# A mass that nearly cancels

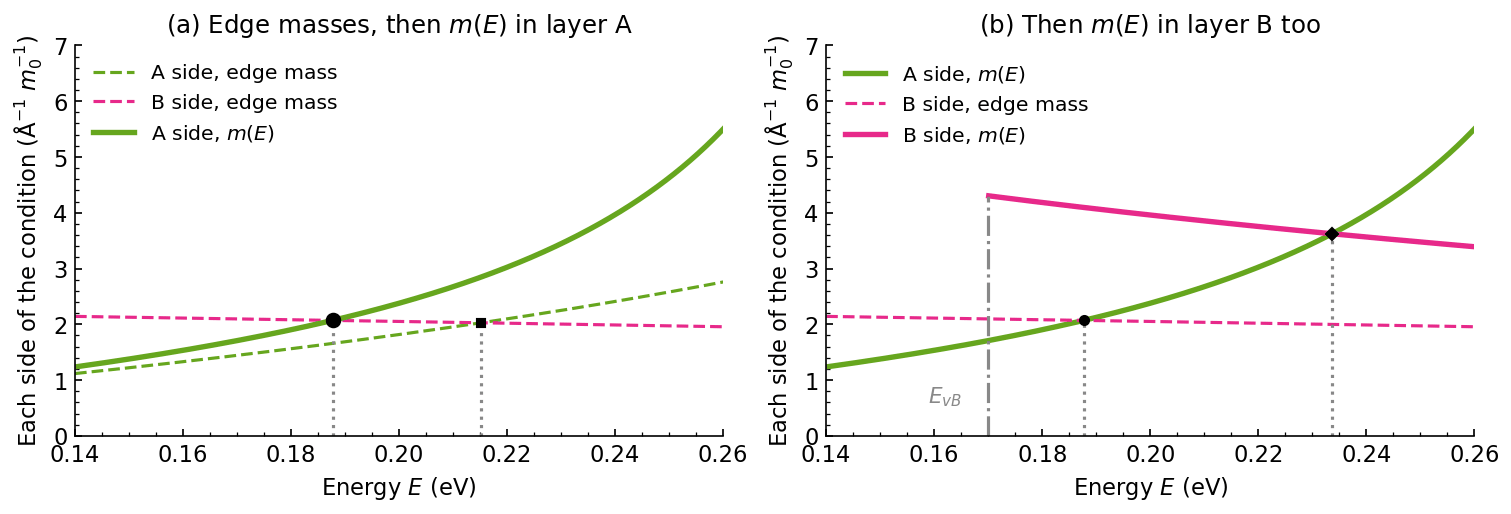

Fresh from the two-band Kane model: the bottom of the lowest electron miniband in a superlattice, with layer A 48 Å wide and layer B 41 Å. Energies count from A's conduction edge. Each curve is the envelope's slope divided by mass and by the envelope itself, taken at the interface. The two layers must agree there, so a crossing is an allowed level.

## Three crossings

Start at the square in (a), where both layers keep their band-edge masses. Letting A's mass grow with energy lifts the green curve, and the level slides left to the circle. In (b), B gets its energy-dependent mass too. Now magenta is lifted, and the level moves right to the diamond, past the energy where the square stood. Correcting one layer alone took the level further from the two-band answer.

What puzzles me is the size of the magenta lift. B's mass is $m_B(E)=(E-E_{vB})/E_{pB}$, with valence edge $E_{vB}=0.17$ eV and coupling energy $E_{pB}=18.1$ eV. At the diamond, near 0.234 eV, that is $0.064/18.1=0.0035\,m_0$, against $0.0442\,m_0$ at the conduction edge. The mass has dropped more than twelvefold, yet the solid magenta curve isn't even twice as high as the dashed one.

## Where did the factor of twelve go?

Suspicion: the decay constant $\kappa$ shrinks along with the mass. The B side is $(\kappa/m_B)\tanh(\kappa b/2)$, with $\kappa^2=m_B(E_{cB}-E)/c$, where $b$ is B's width, $E_{cB}=0.97$ eV its conduction edge and $c=\hbar^2/2m_0=3.81$ eV Å². If the envelope hardly decays across B, $\tanh x\approx x$ and the mass cancels:

$$\frac{\kappa^2 b}{2m_B}=\frac{(E_{cB}-E)\,b}{2c}$$

Test it where the mass goes to zero, at $E_{vB}$: $0.80\times41/7.62=4.30$. Now look at where the solid magenta curve begins, on the dash-dotted line. It starts there, at a finite height, with no mass left at all.

So mass enters only through the correction $\tanh x/x$, with $x=\kappa b/2$. At the diamond's energy:

| Mass in B | $x$ | $\tanh x/x$ |
|---|---|---|
| edge mass | 1.89 | 0.505 |
| $m_B(E)$ | 0.53 | 0.915 |

The ratio is 1.8. Check it by dropping from the diamond to the dashed magenta line.

The same bookkeeping explains green. In A the wave oscillates, so the correction is $\tan x/x$, which grows with $x$. A heavier mass therefore lifts the A side, while a lighter one lifts the B side. Both curves went up for opposite changes of mass, and the level was pushed in opposite directions.

Time and hardware: a run of the calculation behind this needed 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
